\section{Local-energy divergence from a violated cusp: two and three electrons on a three-sphere}

\subsection{The general statement}

Hartree atomic units are used, with lengths in bohr and energies in hartree. The local energy of a trial function $\Psi$ is $E_L=(H\Psi)/\Psi$, defined where $\Psi\neq0$. For two electrons in flat space with their centre of mass at rest, the reduced mass is $1/2$ and $H=-\nabla^2+1/r$, where $r=r_{12}$. Take
\begin{equation}
\Psi=r^lY_{lm}(\hat{\mathbf r})\,(1+cr),\qquad c\ge0,
\end{equation}
where $1+cr$ is the Jastrow factor and $c$ its slope. Since $\nabla^2(r^nY_{lm})=[n(n+1)-l(l+1)]\,r^{n-2}Y_{lm}$, the term $r^lY_{lm}$ is harmonic and $\nabla^2\Psi=2(l+1)c\,r^{l-1}Y_{lm}$. Hence
\begin{equation}
E_L=\frac{A_l}{r}+\frac{2(l+1)c^2}{1+cr},\qquad A_l=1-2(l+1)c .
\label{eq:flat}
\end{equation}
The residue $A_l$ vanishes at the cusp value $c=1/[2(l+1)]$. The spatial function of a parallel-spin pair is odd under exchange, so its lowest wave is $l=1$, with cusp value $1/4$. An antiparallel pair admits $l=0$, with cusp value $1/2$.

Two electrons are the fewest that can meet, and three are the fewest that contain both a parallel and an antiparallel pair. Both cases are solved below with two orbitals.

\subsection{The model}

The gas is modelled by $N$ electrons on a three-dimensional sphere of radius $R$. Their positions are $R\mathbf n_i$, with $\mathbf n_i$ unit vectors in four dimensions, and they repel through the chord distance $r_{ij}=R|\mathbf n_i-\mathbf n_j|$:
\begin{equation}
H=\hat T+V,\qquad \hat T=-\frac12\sum_i\nabla_i^2,\qquad V=\sum_{i<j}\frac1{r_{ij}} .
\end{equation}
Here $\nabla_i^2$ is the Laplacian on the sphere. A uniform neutralising background adds a constant, which is omitted. Equating the volume $2\pi^2R^3$ to $4\pi Nr_s^3/3$ fixes the mean density:
\begin{equation}
R=\left(\frac{2N}{3\pi}\right)^{1/3}r_s .
\end{equation}
At $r_s=4$ the radius is $3.006$ bohr for $N=2$ and $3.441$ bohr for $N=3$.

The two orbitals are the constant and $z=\mathbf a\cdot\mathbf n$, where $\mathbf a$ is a fixed unit vector. The second obeys $\nabla^2z=-3z/R^2$. Two parallel spins in these orbitals have the determinant $D_{12}=z_1-z_2$.

To follow one pair into coalescence, write
\begin{equation}
\mathbf n_{1,2}=\mathbf u\cos\frac\theta2\pm\mathbf t\sin\frac\theta2,\qquad r=2R\sin\frac\theta2 ,
\end{equation}
with orthogonal unit vectors $\mathbf u$ and $\mathbf t$ for the midpoint and the direction of approach. Then $D_{12}=(r/R)\,\mathbf a\cdot\mathbf t$, which is a $p$ wave in the separation. On a function of $\theta$ each Laplacian acts as $R^{-2}(\partial_\theta^2+2\cot\theta\,\partial_\theta)$, so that
\begin{equation}
\nabla_1^2r=\nabla_2^2r=\frac2r-\frac{5r}{4R^2}.
\end{equation}
The gradients $\nabla_1r$ and $\nabla_2r$ point apart along the great circle through the two electrons, and each has length $\cos(\theta/2)$. At fixed $\mathbf u$ and $\mathbf t$, therefore,
\begin{equation}
\nabla_1r\cdot\nabla_1+\nabla_2r\cdot\nabla_2=2\left(1-\frac{r^2}{4R^2}\right)\partial_r .
\end{equation}
For any trial function of the form $\Psi=G\,(1+cr)$ the product rule now gives
\begin{equation}
E_L=\frac{\hat TG}{G}+V-\frac{c}{1+cr}\left[\frac2r-\frac{5r}{4R^2}+2\left(1-\frac{r^2}{4R^2}\right)\frac{\partial_rG}{G}\right].
\label{eq:product}
\end{equation}

\subsection{Two electrons: the divergence}

Set $G=D_{12}^{\,l}$. The case $l=0$ is the singlet with both electrons in the constant orbital, and $l=1$ is the fully polarised triplet. In both cases $\hat TG/G=3l/(2R^2)$ and $\partial_rG/G=l/r$, and Eq.~\eqref{eq:product} becomes
\begin{equation}
E_L=\frac{1-2(l+1)c}{r}+\frac{2(l+1)c^2}{1+cr}+\frac1{R^2}\left[\frac{3l}{2}+\frac{(5+2l)\,cr}{4(1+cr)}\right].
\label{eq:sphere}
\end{equation}
This holds over the whole range $0<r\le2R$. The first two terms reproduce Eq.~\eqref{eq:flat}. The third is bounded and vanishes as $R\to\infty$, so the residue is independent of the density. The slope $1/2$ cancels the singlet divergence, but in the triplet it turns the Coulomb term $+1/r$ into $-1/r$.

For the triplet with $c=1/4$,
\begin{equation}
E_L=\frac{3}{2R^2}+\frac14+\left(\frac7{R^2}-1\right)\frac{r}{4(4+r)} .
\end{equation}
At $R^2=7$, that is $r_s=3.52$, this is constant, and $D_{12}(1+r/4)$ is an eigenfunction with energy $13/28$. At $r_s=4$ the radius is larger, and the local energy falls monotonically from $0.416$ hartree at contact to $0.382$ hartree at $r=2R$.

Only the curve for the cusp value $c=1/4$ stays nearly flat as the electrons approach, while that for $c=0$ rises as $+1/r$ and that for $c=1/2$ falls as $-1/r$. The figure shows the triplet local energy, Eq.~\eqref{eq:sphere} with $l=1$, against the distance $r$ for these three slopes at $r_s=4$, where the largest distance is $2R=6.01$ bohr.

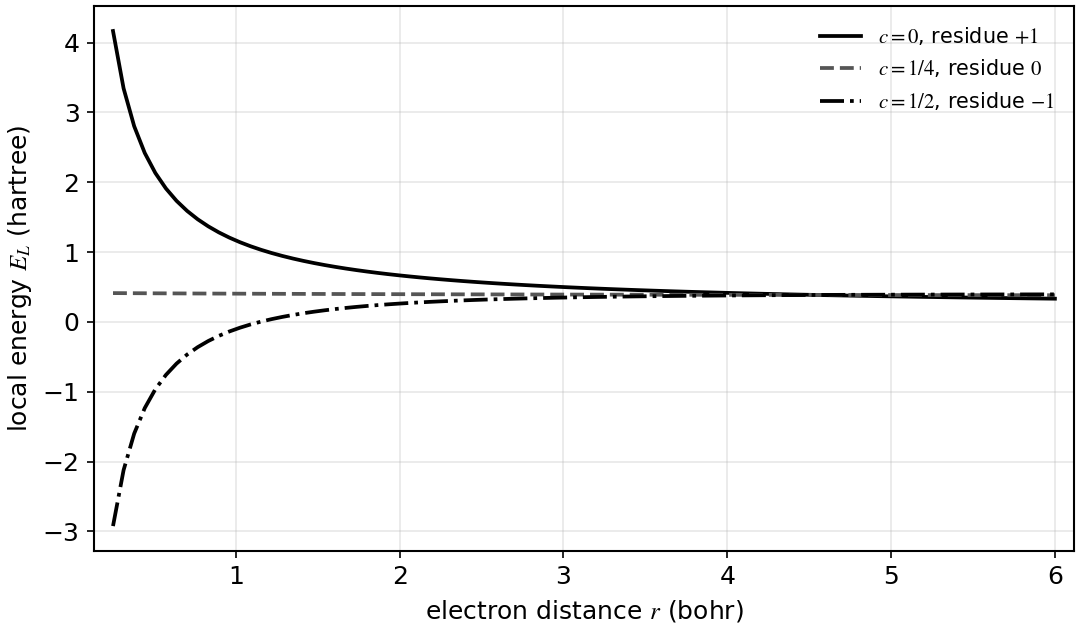

The mean and variance of the triplet local energy follow from the moments of the distance. Let $\langle\cdots\rangle$ denote the average over independent, uniformly distributed positions, and put $x=r/R$. The angle $\theta$ has the distribution $(2/\pi)\sin^2\theta$ on $[0,\pi]$, which gives
\begin{equation}
\mu_n=\langle x^n\rangle=\frac{2\,\Gamma(n+2)}{\Gamma(n/2+3)\,\Gamma(n/2+1)},\qquad M_n=\langle r^n\rangle=R^n\mu_n .
\end{equation}
Averaging over a common rotation of all electrons replaces $(\mathbf a\cdot\mathbf v)^2$ by $|\mathbf v|^2/4$ for any vector $\mathbf v$ that rotates with them. In particular $D_{12}^2$ becomes $x^2/4$, and the distribution of $r$ in $|\Psi|^2$ is
\begin{equation}
p(r)=\frac{2r^4(1+cr)^2}{\pi R^3\mathcal N}\sqrt{1-\frac{r^2}{4R^2}},\qquad \mathcal N=M_2+2cM_3+c^2M_4 .
\label{eq:pr}
\end{equation}
Equation~\eqref{eq:sphere} with $l=1$ can be written as $(1+cr)E_L=A/r+B+Cr$, where
\begin{equation}
A=1-4c,\qquad B=c+\frac3{2R^2},\qquad C=\frac{13c}{4R^2}.
\end{equation}
The mean $E$ and the variance $\sigma^2$ of $E_L$ are then given by
\begin{align}
\mathcal NE&=AM_1+(B+cA)M_2+(C+cB)M_3+cCM_4,\\
\mathcal N(\sigma^2+E^2)&=A^2+2ABM_1+(B^2+2AC)M_2+2BCM_3+C^2M_4 .
\end{align}
Table~\ref{tab:two} evaluates these expressions. Changing the slope from $1/4$ to $1/2$ raises the mean energy by $0.36$ millihartree and multiplies the standard deviation by $6.1$.

\begin{table}[ht]
\centering
\caption{Two parallel-spin electrons at $r_s=4$. Distances are in bohr, $E_L$ and $E$ in hartree, and $\sigma$ in millihartree.}
\label{tab:two}
\begin{tabular}{ccccccc}
\hline
$c$ & $A$ & $E_L(0.01)$ & $E_L(0.1)$ & $E_L(1)$ & $E$ & $\sigma$\\
\hline
$0$ & $1$ & $100.2$ & $10.17$ & $1.166$ & $0.39190$ & $65.6$\\
$1/4$ & $0$ & $0.4159$ & $0.4146$ & $0.4047$ & $0.38539$ & $2.69$\\
$1/2$ & $-1$ & $-98.84$ & $-8.872$ & $-0.1028$ & $0.38575$ & $16.5$\\
\hline
\end{tabular}
\end{table}

The mean and variance are finite because $p(r)\propto r^4$ near contact. For $A\neq0$ the integrand of the $q$th absolute moment of $E_L$ behaves as $r^{4-q}$, so that moment is finite for $q<5$ and infinite for $q\ge5$. For $A<0$ and $\varepsilon\to\infty$, the condition $E_L<-\varepsilon$ becomes $r<|A|/\varepsilon$. Integrating Eq.~\eqref{eq:pr} up to this distance gives
\begin{equation}
\mathrm{Prob}(E_L<-\varepsilon)\sim\left(\frac{\varepsilon_0}{\varepsilon}\right)^5,\qquad \varepsilon_0=|A|\left(\frac{2}{5\pi R^3\mathcal N}\right)^{1/5}.
\end{equation}
For $c=1/2$ at $r_s=4$, the scale is $\varepsilon_0=0.118$ hartree. For $c=1/4$ the local energy is bounded and all its moments are finite.

\subsection{Three electrons: the two residues}

Let electrons 1 and 2 have spin up, and add electron 3 with spin down in the constant orbital. The polarisation is $(N_\uparrow-N_\downarrow)/N=1/3$. The $\uparrow\uparrow\downarrow$ component of the wave function is taken as
\begin{equation}
\Phi(1,2,3)=D_{12}\,f_p(r_{12})\,f_a(r_{13})\,f_a(r_{23}),\qquad f_{p,a}(r)=1+c_{p,a}\,r ,
\end{equation}
with non-negative slopes $c_p$ for parallel and $c_a$ for antiparallel spins. The other two components with $S_z=1/2$ follow by antisymmetry and have the same norm.

Let one pair coalesce while the remaining electron stays at a different point. The product $G$ of all factors other than the Jastrow factor of that pair is then smooth, and Eq.~\eqref{eq:product} applies with the pair suitably labelled.

For the parallel pair, $G=D_{12}f_a(r_{13})f_a(r_{23})$. Both $G$ and $\hat TG$ are smooth and odd under exchange of 1 and 2. Along any direction with $\mathbf a\cdot\mathbf t\neq0$, the function $G$ vanishes linearly, so $\hat TG/G$ is bounded and $\partial_rG/G=1/r+O(r)$.

For the antiparallel pair 1 and 3, $G=D_{12}f_p(r_{12})f_a(r_{23})$. This is nonzero at contact provided $z_1\neq z_2$, and then both $\hat TG/G$ and $\partial_rG/G$ are bounded. Under these two conditions,
\begin{equation}
E_L=\frac{1-4c_p}{r_{12}}+O(1)\quad(r_{12}\to0),\qquad
E_L=\frac{1-2c_a}{r_{13}}+O(1)\quad(r_{13}\to0).
\label{eq:residues}
\end{equation}
These are the residues $A_1$ and $A_0$ of Eq.~\eqref{eq:flat}. Both vanish if and only if $c_p=1/4$ and $c_a=1/2$.

\subsection{Three electrons: the total spin}

By Dirac's exchange identity, $S^2$ for three electrons is $3/4$ plus the sum of the three spin transpositions. On an antisymmetric state each spin transposition equals minus the corresponding transposition $P_{ij}$ of positions. With $P_{12}\Phi=-\Phi$,
\begin{equation}
S^2\Phi=\left(\frac34+3Q\right)\Phi,\qquad Q=\frac{1-P_{13}-P_{23}}{3}.
\end{equation}
The eigenvalues of $S^2$ are $3/4$ for a doublet and $15/4$ for a quartet, so $Q$ projects onto the quartet. Explicitly, $3Q\Phi=\Phi(1,2,3)+\Phi(2,3,1)+\Phi(3,1,2)$. The coefficient of $z_1$ in this sum is $f_a(r_{23})[f_p(r_{12})f_a(r_{13})-f_p(r_{13})f_a(r_{12})]$, and the bracket equals $(c_p-c_a)(r_{12}-r_{13})$. Therefore
\begin{equation}
Q\Phi=\frac{c_p-c_a}{3}\sum_{i=1}^3g_iz_i,\qquad g_1=(r_{12}-r_{13})\,f_a(r_{23}),
\end{equation}
with $g_2$ and $g_3$ obtained by cyclic permutation. Equal slopes thus give a pure doublet.

The $g_i$ sum to zero, which implies $|\sum_ig_i\mathbf n_i|^2=-\sum_{i<j}g_ig_jx_{ij}^2$, where $x_{ij}=r_{ij}/R$. The three terms on the right have equal averages. With $\beta=c_pR$ and $\gamma=c_aR$, the rotational average gives the quartet weight
\begin{equation}
w=\frac{\langle(Q\Phi)^2\rangle}{\langle\Phi^2\rangle}=\frac{(\beta-\gamma)^2K}{3Z},
\label{eq:weight}
\end{equation}
where
\begin{align}
K&=\langle x_{12}^2(x_{12}-x_{13})(x_{12}-x_{23})(1+\gamma x_{13})(1+\gamma x_{23})\rangle,\\
Z&=\langle x_{12}^2(1+\beta x_{12})^2(1+\gamma x_{13})^2(1+\gamma x_{23})^2\rangle .
\end{align}

Both are combinations of the averages $\tau_{nqs}=\langle x_{12}^nx_{13}^qx_{23}^s\rangle$, which are symmetric in their indices. To evaluate them, expand in the functions $\chi_k(\theta)=\sin k\theta/\sin\theta$, which are orthonormal under the distribution of $\theta$:
\begin{equation}
x^n=\sum_{k\ge1}b_k^{(n)}\chi_k,\qquad
b_k^{(n)}=\frac{(-1)^{k-1}\,2k\,\Gamma(n+2)}{\Gamma(n/2+k+2)\,\Gamma(n/2-k+2)} .
\end{equation}
By the addition theorem on the three-sphere, the average of $\chi_j(\theta_{13})\chi_k(\theta_{23})$ over $\mathbf n_3$ is $\delta_{jk}\chi_k(\theta_{12})/k$. Hence
\begin{equation}
\tau_{nqs}=\sum_{k\ge1}\frac{b_k^{(n)}b_k^{(q)}b_k^{(s)}}{k}.
\end{equation}
For even $n$ the coefficients vanish beyond $k=n/2+1$, so the sum terminates if any index is even; in particular $\tau_{nq0}=\mu_n\mu_q$. The one infinite sum that occurs in $K$ and $Z$ is
\begin{equation}
\tau_{311}=\frac{48\cdot64^3}{\pi^3}\sum_{k\ge1}\frac{k^2}{(4k^2-1)^3(4k^2-9)^3(4k^2-25)}=\frac{35}{2\pi}.
\end{equation}
Its value follows by extending the sum over all integers and applying the residue theorem with the kernel $\pi\cot\pi k$. The required averages are
\begin{equation}
\begin{aligned}
\tau_{211}&=\frac{2^{17}}{3\cdot5^2\cdot7^2\,\pi^2}, & \tau_{221}&=\frac{2^6\cdot3^2}{35\,\pi}, & \tau_{222}&=\frac{15}{2},\\
\tau_{311}&=\frac{35}{2\pi}, & \tau_{321}&=\frac{2^{19}}{3^3\cdot5\cdot7^2\,\pi^2}, & \tau_{322}&=\frac{2^{10}\cdot11}{3^2\cdot35\,\pi},\\
\tau_{411}&=\frac{2^{20}}{3^5\cdot7^2\,\pi^2}, & \tau_{421}&=\frac{2^7\cdot11}{35\,\pi}, & \tau_{422}&=18 .
\end{aligned}
\end{equation}
Multiplying out the numerator gives
\begin{align}
K&=\mu_4-2\mu_3\mu_1+\tau_{211}+2\gamma\,(\mu_4\mu_1-\mu_3\mu_2-\tau_{311}+\tau_{221})\nonumber\\
&\qquad+\gamma^2(\tau_{411}-2\tau_{321}+\tau_{222})\nonumber\\
&=5-\frac{2^{19}}{3^2\cdot5^2\cdot7^2\,\pi^2}+\frac{11}{7\pi}\,\gamma+\left(\frac{15}{2}-\frac{2^{22}}{3^5\cdot5\cdot7^2\,\pi^2}\right)\gamma^2 ,
\end{align}
and the denominator is $Z=Z_2+2\beta Z_3+\beta^2Z_4$, with
\begin{equation}
Z_n=\mu_n(1+4\gamma\mu_1+2\gamma^2\mu_2)+4\gamma^2\tau_{n11}+4\gamma^3\tau_{n21}+\gamma^4\tau_{n22}.
\end{equation}
The coefficients of $1$, $\gamma$ and $\gamma^2$ in $K$ are $0.182$, $0.500$ and $0.362$. All three are positive, so $w>0$ whenever $c_p\neq c_a$, at every density.

At $r_s=4$ the slopes $c_p=1/4$ and $c_a=1/2$ give $\beta=0.860$, $\gamma=1.72$, $K=2.113$ and $Z=1415$. The quartet weight is $0.0369$ percent. Since $0<w<1$, the state is not an eigenfunction of $S^2$; its expectation value $3/4+3w$ is listed in Table~\ref{tab:three}.

\begin{table}[ht]
\centering
\caption{Residues of the local energy and expectation value of $S^2$ for two up-spin electrons and one down-spin electron at $r_s=4$.}
\label{tab:three}
\begin{tabular}{ccccc}
\hline
$c_p$ & $c_a$ & parallel residue & antiparallel residue & $3/4+3w$\\
\hline
$1/2$ & $1/2$ & $-1$ & $0$ & $3/4$\\
$1/4$ & $1/4$ & $0$ & $1/2$ & $3/4$\\
$1/4$ & $1/2$ & $0$ & $0$ & $0.75111$\\
\hline
\end{tabular}
\end{table}

\subsection{Comparison with the general statement}

The residues of Eqs.~\eqref{eq:sphere} and \eqref{eq:residues} coincide with $1-2(l+1)c$ and contain neither $R$ nor $N$. Their derivation used three premises: a single pair coalesces, the cofactor $G$ is smooth there, and $G$ is nonzero at contact for antiparallel spins or odd with a nonzero linear term for parallel spins. Under these premises the same residues hold for any number of electrons, and a spin-independent slope $1/2$ leaves $-1/r_{12}$ for every parallel pair.

In a fully polarised gas every pair is parallel, and $S_z=N/2$ forces $S=N/2$. The single slope $1/4$ then removes the divergence and preserves the total spin. In the partially polarised three-electron model, Eq.~\eqref{eq:residues} requires $c_a-c_p=1/4$ to remove both divergences, whereas Eq.~\eqref{eq:weight} requires $c_a=c_p$ for a pure doublet. No choice of the two slopes meets both conditions.